# Deriving the thermal Hxc potential of a single interacting level

## Question

I model a trap in a gate oxide as one spin-degenerate level that exchanges electrons and heat with an electrode. Two electrons on the level repel each other with an energy $U$, for which I take an assumed value of 0.3 eV, and the temperature is 300 K. I want to replace this level by a non-interacting Kohn–Sham level with the same mean occupation $n$. The Hartree-exchange-correlation (Hxc) potential that does this is supposed to be

$$v_{\rm Hxc}(n)=U+\frac1\beta\ln\frac{x+\sqrt{x^2+e^{-\beta U}(1-x^2)}}{1+x},\qquad x=n-1, \tag{1}$$

with $\beta=1/k_BT$. How does this follow from the Hamiltonian? Can it be obtained a second way, without inverting the occupation as a function of the level energy? In what sense is this smooth function a step, and what does each derivation assume?

## Answer

Equation (1) follows from inverting the occupation in the Gibbs state (route 1) and, independently, from minimising the free energy at fixed occupation (route 2).

### Model and conventions

Measure the level energy $v$ from the chemical potential of the electrode, so that the term $-\mu\hat N$ is already contained in

$$\hat H=v\hat N+U\hat n_\uparrow\hat n_\downarrow,\qquad \hat N=\hat n_\uparrow+\hat n_\downarrow .$$

The eigenstates are the empty level, two singly occupied states and the doubly occupied level, with energies $0$, $v$, $v$ and $2v+U$. The "density" is the number $n=\langle\hat N\rangle$, and all potentials are energies of an electron. Take $U\ge0$, a finite $\beta>0$ and $0<n<2$, that is $|x|<1$.

The Kohn–Sham system is the same level with $U=0$, at the same temperature and chemical potential. Its energy $v_s$ is chosen to reproduce $n$, and the Hxc potential is defined by

$$v_s=v+v_{\rm Hxc}(n).$$

Its slope $f_{\rm Hxc}=dv_{\rm Hxc}/dn$ is the static Hxc kernel. Both routes use the abbreviations

$$g=e^{-\beta U},\qquad r=\sqrt{x^2+g(1-x^2)},$$

which obey

$$r^2-x^2=g(1-x^2),\qquad 1-r^2=(1-g)(1-x^2). \tag{2}$$

Since $0<g\le1$, these identities give $|x|<r\le1$. The non-interacting case is $g=r=1$.

### Route 1: invert the occupation of the Gibbs state

**Step 1: the occupation.** Take the equilibrium state to be $e^{-\beta\hat H}/Z$ and write $z=e^{-\beta v}$. The four states have the weights $1$, $z$, $z$ and $gz^2$, so

$$Z=1+2z+gz^2,\qquad n=\frac zZ\frac{dZ}{dz}=\frac{2z+2gz^2}{1+2z+gz^2}. \tag{3}$$

**Step 2: the inversion.** Subtracting one from the occupation gives $x=(gz^2-1)/Z$. Multiplying by $Z$ and collecting powers of $z$ leaves a quadratic equation,

$$Q(z,x)\equiv g(1-x)z^2-2xz-(1+x)=0 .$$

Its leading coefficient is positive and its constant term is negative, so it has one positive and one negative root. The exponential $z$ is positive, which selects

$$z=\frac{x+r}{g(1-x)}=\frac{1+x}{r-x}. \tag{4}$$

The second form follows from the first identity in (2). Every occupation between 0 and 2 therefore belongs to one level energy, $v=-\beta^{-1}\ln z$.

**Step 3: the Kohn–Sham level.** For $g=1$ the partition function factorises into $(1+z_s)^2$, with $z_s=e^{-\beta v_s}$. The occupation is then twice the Fermi function, $n=2z_s/(1+z_s)$, and its inverse is

$$z_s=\frac{n}{2-n}=\frac{1+x}{1-x}.$$

**Step 4: the difference.** At equal $n$,

$$v_{\rm Hxc}=v_s-v=\frac1\beta\ln\frac z{z_s}=\frac1\beta\ln\frac{x+r}{g(1+x)} .$$

The factor $1/g$ contributes $-\beta^{-1}\ln g=U$, and what remains is the logarithm in (1). This proves the formula.

**Step 5: the slope from the response functions.** Define the static response at fixed temperature as $\chi=dn/dv=-\beta z\,dx/dz$. On the root (4), the partial derivatives of the quadratic are

$$\frac{\partial Q}{\partial z}=2g(1-x)z-2x=2r,\qquad \frac{\partial Q}{\partial x}=-Z,$$

so implicit differentiation gives $dx/dz=2r/Z$. The two forms of (4) give

$$\frac Zz=\frac1z+2+gz=\frac{r-x}{1+x}+2+\frac{r+x}{1-x}=\frac{2(1+r)}{1-x^2}.$$

The interacting response, and the Kohn–Sham response $\chi_s=dn/dv_s$ obtained by setting $r=1$, are thus

$$\chi=-\beta(1-x^2)\frac{r}{1+r},\qquad \chi_s=-\frac\beta2(1-x^2). \tag{5}$$

Differentiating $v_{\rm Hxc}=v_s-v$ with respect to $n$ yields

$$f_{\rm Hxc}=\frac1{\chi_s}-\frac1\chi=\frac{1-r}{\beta r(1-x^2)}=\frac{1-g}{\beta\,r(1+r)}, \tag{6}$$

where the last form uses the second identity in (2).

### Route 2: constrained search for the free energy

**Step 1: the functional.** By the Gibbs variational principle, the equilibrium state minimises

$$\Omega[\hat\rho]=\operatorname{Tr}\hat\rho\hat H+\beta^{-1}\operatorname{Tr}\hat\rho\ln\hat\rho$$

over all density operators $\hat\rho$. Carry out the minimisation in two stages, first at fixed $n$ and then over $n$. The term $vn$ is constant during the first stage, so

$$\Omega_{\min}=\min_n\,[vn+F(n)],\qquad F(n)=\min_{\hat\rho\to n}\operatorname{Tr}\hat\rho\left(U\hat n_\uparrow\hat n_\downarrow+\beta^{-1}\ln\hat\rho\right).$$

The function $F$ does not contain $v$. Call its counterpart for $U=0$ $F_s$. Step 4 shows that both are differentiable and strictly convex, with their minimum over $n$ in the interior once the linear term is added. The second stage then gives $v=-F'(n)$ and $v_s=-F_s'(n)$, and hence

$$v_{\rm Hxc}=F'(n)-F_s'(n). \tag{7}$$

**Step 2: reduction to one variable.** Let $\hat\rho_d$ be the diagonal part of $\hat\rho$ in the basis of the four occupation states. The two operators have the same occupation and the same interaction energy. Klein's inequality for density operators states that $\operatorname{Tr}\hat\rho\ln\hat\rho\ge\operatorname{Tr}\hat\rho\ln\hat\rho_d$, with equality when they coincide. The right side equals $\operatorname{Tr}\hat\rho_d\ln\hat\rho_d$, because $\ln\hat\rho_d$ is diagonal. The minimiser is therefore diagonal, with probabilities $p_0,p_\uparrow,p_\downarrow,p_2$.

Replacing $p_\uparrow$ and $p_\downarrow$ by their mean also preserves the occupation and the interaction energy. Since $p\ln p$ is strictly convex, this replacement lowers the entropy term whenever the two differ. At the minimum, then, $p_\uparrow=p_\downarrow\equiv p$.

Normalisation, $p_0+2p+p_2=1$, and the constraint, $p_2-p_0=x$, fix the remaining probabilities:

$$p_0=\frac{1-x}2-p,\qquad p_2=\frac{1+x}2-p,\qquad 0\le p\le\frac{1-|x|}2 .$$

What is left to minimise is a function of the single variable $p$,

$$\Phi(x,p)=Up_2+\frac1\beta\left(p_0\ln p_0+2p\ln p+p_2\ln p_2\right).$$

**Step 3: the minimum.** At fixed $x$,

$$\frac{\partial\Phi}{\partial p}=-U+\frac1\beta\ln\frac{p^2}{p_0p_2},\qquad \frac{\partial^2\Phi}{\partial p^2}=\frac1\beta\left(\frac1{p_0}+\frac2p+\frac1{p_2}\right)>0 .$$

The first derivative rises from $-\infty$ at the lower end of the interval to $+\infty$ at the upper end. There is thus a single minimum, in the interior, where

$$p_0p_2=gp^2 .$$

Inserting $p_0$ and $p_2$ turns this condition into

$$(1-g)p^2-p+\frac{1-x^2}4=0,$$

whose discriminant is $r^2$ by (2). For $g<1$ the roots are $(1\pm r)/[2(1-g)]$. The upper root exceeds $1/2$ and lies outside the allowed interval. The lower root, rewritten with (2), gives

$$p=\frac{1-x^2}{2(1+r)},\qquad p_0=\frac{(1-x)(r-x)}{2(1+r)},\qquad p_2=\frac{(1+x)(r+x)}{2(1+r)}. \tag{8}$$

For $g=1$ the equation is linear, and its solution $p=(1-x^2)/4$ is (8) with $r=1$.

**Step 4: the derivative of the free energy.** The probabilities (8) are positive and smooth in $x$, so $F(n)=\Phi(x,p(x))$ is differentiable. The implicit dependence through $p(x)$ drops out of the derivative because $\partial\Phi/\partial p=0$ at the minimum. Therefore

$$F'(n)=\left.\frac{\partial\Phi}{\partial x}\right|_p=\frac U2+\frac1{2\beta}\ln\frac{p_2}{p_0}.$$

With (8) and $\operatorname{artanh}t=\tfrac12\ln[(1+t)/(1-t)]$, this becomes

$$F'(n)=\frac U2+\frac1\beta\left(\operatorname{artanh}\frac xr+\operatorname{artanh}x\right),\qquad F_s'(n)=\frac2\beta\operatorname{artanh}x .$$

To differentiate again, use $dr/dx=(1-g)x/r$, which gives $d(x/r)/dx=g/r^3$. By (2), $1-x^2/r^2=g(1-x^2)/r^2$, and so

$$F''(n)=\frac{1+1/r}{\beta(1-x^2)},\qquad F_s''(n)=\frac{2}{\beta(1-x^2)}. \tag{9}$$

Both are positive. Moreover, $F'$ and $F_s'$ run from $-\infty$ to $+\infty$ as $n$ goes from 0 to 2. For every finite level energy the second minimisation therefore has a single interior solution, as Step 1 required.

**Step 5: the difference.** Equation (7) now reads

$$v_{\rm Hxc}=\frac U2+\frac1\beta\left(\operatorname{artanh}\frac xr-\operatorname{artanh}x\right)=\frac U2+\frac1{2\beta}\ln\frac{(r+x)(1-x)}{(r-x)(1+x)}. \tag{10}$$

By (2), $r-x=g(1-x^2)/(r+x)$, so the argument of the last logarithm is $(r+x)^2/[g(1+x)^2]$. The factor $1/g$ supplies a second $U/2$, and the square cancels the $1/2$ in front of the logarithm. This is (1) again. The difference $F''-F_s''$ from (9) likewise reproduces the kernel (6).

### In what sense it is a step

Take $U>0$ in this section.

**Centre and end values.** The bracket in (10) is odd in $x$, so

$$v_{\rm Hxc}(n)+v_{\rm Hxc}(2-n)=U,\qquad v_{\rm Hxc}(1)=\frac U2 .$$

As $n\to2$, both $x$ and $r$ tend to 1 and the logarithm in (1) vanishes, leaving $v_{\rm Hxc}\to U$. The symmetry then gives $v_{\rm Hxc}\to0$ as $n\to0$. These three values do not depend on the temperature.

**Slope.** The kernel (6) is positive, so the potential rises monotonically from 0 to $U$. The kernel decreases with $r$, and $r^2=g+(1-g)x^2$ is smallest at $x=0$. The steepest point is therefore $n=1$, where $r=\sqrt g$ and

$$f_{\rm Hxc}(1)=\frac{1-\sqrt g}{\beta\sqrt g}=\frac1\beta\left(e^{\beta U/2}-1\right). \tag{11}$$

**Zero temperature.** Let $\beta\to\infty$ at fixed $x>0$. Then $r\to x$, the logarithm in (1) tends to the finite value $\ln[2x/(1+x)]$, and its prefactor $1/\beta$ tends to zero. Together with the symmetry, this gives

$$\lim_{\beta\to\infty}v_{\rm Hxc}(n)=\begin{cases}0,&n<1,\\ U/2,&n=1,\\ U,&n>1.\end{cases}$$

The discontinuity belongs to this limit; at finite temperature the slope (11) is finite. The height of the step is the difference between the energy $v+U$ needed to add the second electron and the energy $v$ needed to add the first.

**Width.** Put $y=e^{\beta(v_{\rm Hxc}-U)}$, so that (1) reads $y(1+x)-x=r$. Squaring, cancelling $x^2$ and dividing by $1+x$ gives $y^2(1+x)-2xy=g(1-x)$, or

$$x=\frac{y^2-g}{2y-y^2-g}.$$

The potential reaches $3U/4$ at $y=q\equiv e^{-\beta U/4}$. With $g=q^4$, a common factor $q(1-q)$ cancels and leaves $x=q(1+q)/(2+q+q^2)$. By symmetry the potential equals $U/4$ at the opposite value of $x$. The middle half of the rise thus occupies the interval

$$\Delta n=\frac{2q(1+q)}{2+q+q^2}, \tag{12}$$

which approaches $e^{-\beta U/4}$ asymptotically as $\beta U\to\infty$.

### Numbers for the model trap

At 300 K, with the assumed repulsion of 0.3 eV, the thermal energy is 25.9 meV and $\beta U$ is 11.6. The central slope (11) is 8.53 eV per electron. Equations (4), (1) and (6) give the following values for the model.

| $n$ | $v$ (meV) | $v_s$ (meV) | $v_{\rm Hxc}$ (meV) | $f_{\rm Hxc}$ (eV) |
|---|---|---|---|---|
| 0.50 | 17.9 | 28.4 | 10.5 | 0.0345 |
| 0.90 | -38.9 | 5.2 | 44.1 | 0.235 |
| 0.99 | -100.3 | 0.5 | 100.8 | 2.45 |
| 1.00 | -150.0 | 0 | 150.0 | 8.53 |
| 1.01 | -199.7 | -0.5 | 199.2 | 2.45 |
| 1.10 | -261.1 | -5.2 | 255.9 | 0.235 |
| 1.50 | -317.9 | -28.4 | 289.5 | 0.0345 |

The width (12) is 0.0563 electrons. It is larger than the 0.0176 electrons over which the tangent at $n=1$ rises by the same $U/2$, because the slope falls on either side of the centre.

The plot below shows the potential (1) against the occupation for $U$ = 0.3 eV at 300 K, 600 K and 1200 K, together with its zero-temperature limit. Every curve rises from 0 to $U$ and passes through $U/2$ at $n=1$. As the temperature falls, the rise concentrates around $n=1$ and approaches the step, but it stays smooth at every finite temperature.

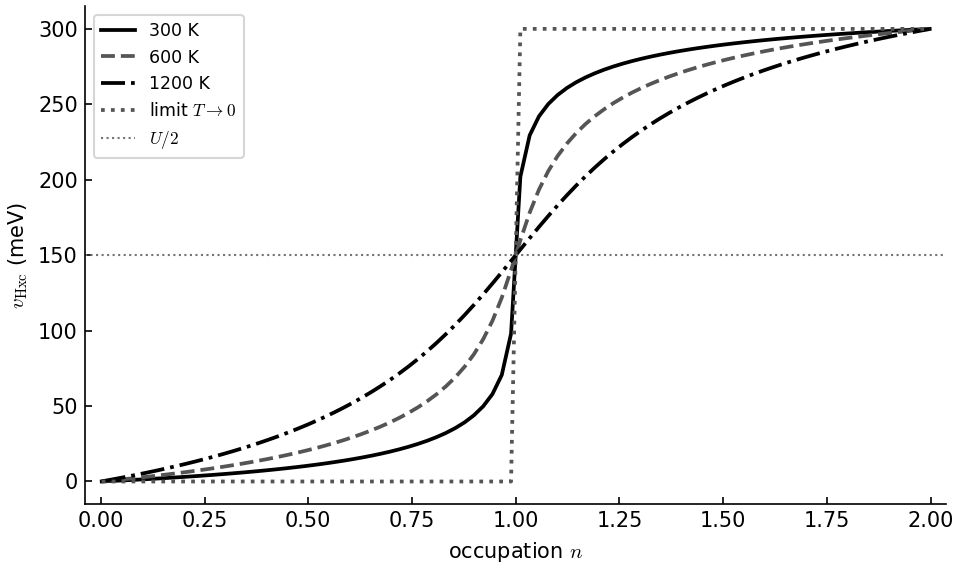

The steep rise holds the Kohn–Sham level near the chemical potential. By (5), $dv_s/dv=\chi/\chi_s=2r/(1+r)$, which at $n=1$ is 0.00602.

For a bare level 0.05 eV below the chemical potential, the interacting formula (3) gives an occupation of 0.9326. Solving the Kohn–Sham equation $n=2/[1+e^{\beta(v+v_{\rm Hxc}(n))}]$ self-consistently with (1) gives the same occupation, 0.9326.

### What each route assumes

**Premises of both routes.**

- The level has four states, and the two singly occupied ones have equal energy.
- The repulsion $U$ is a constant, independent of $v$ and $n$.
- The electrode fixes the temperature and the chemical potential but adds no coupling term to $\hat H$, so the level is unbroadened.
- The Kohn–Sham level has the same temperature and chemical potential as the interacting one.
- The level energy is constant in time and the system is in equilibrium. The kernel (6) is therefore the static, isothermal one, and evaluating (1) at a time-dependent $n(t)$ is an additional, adiabatic premise.

**Route 1** takes the Gibbs form of the state as its premise, and with it the diagonal density operator and the equal spin populations. It obtains $v_{\rm Hxc}$ as the difference of two level energies that produce the same occupation. The invertibility of $n(v)$ is proved by the signs of the roots of the quadratic. No entropy functional or minimisation enters.

**Route 2** takes as its premise the variational principle with the von Neumann entropy, and it uses Klein's inequality. It obtains $v_{\rm Hxc}$ as the derivative of the Hxc free energy $F-F_s$. The diagonal form of the state, the equal spin populations and the differentiability of $F$ are derived. The search at fixed $n$ does not presuppose that this occupation is produced by some level energy; that follows from the range of $F'$.

The premise of route 1 reappears as a result of route 2. The probabilities (8) have the ratios

$$\frac p{p_0}=\frac{1+x}{r-x}=z,\qquad \frac{p_2}{p}=\frac{r+x}{1-x}=gz,$$

with $z$ as in (4), so they are the normalised Gibbs weights $1,z,z,gz^2$. Neither route expands in $U$ or in the temperature. Under the premises listed, (1) holds for every $U\ge0$, every finite $\beta>0$ and every occupation $0<n<2$.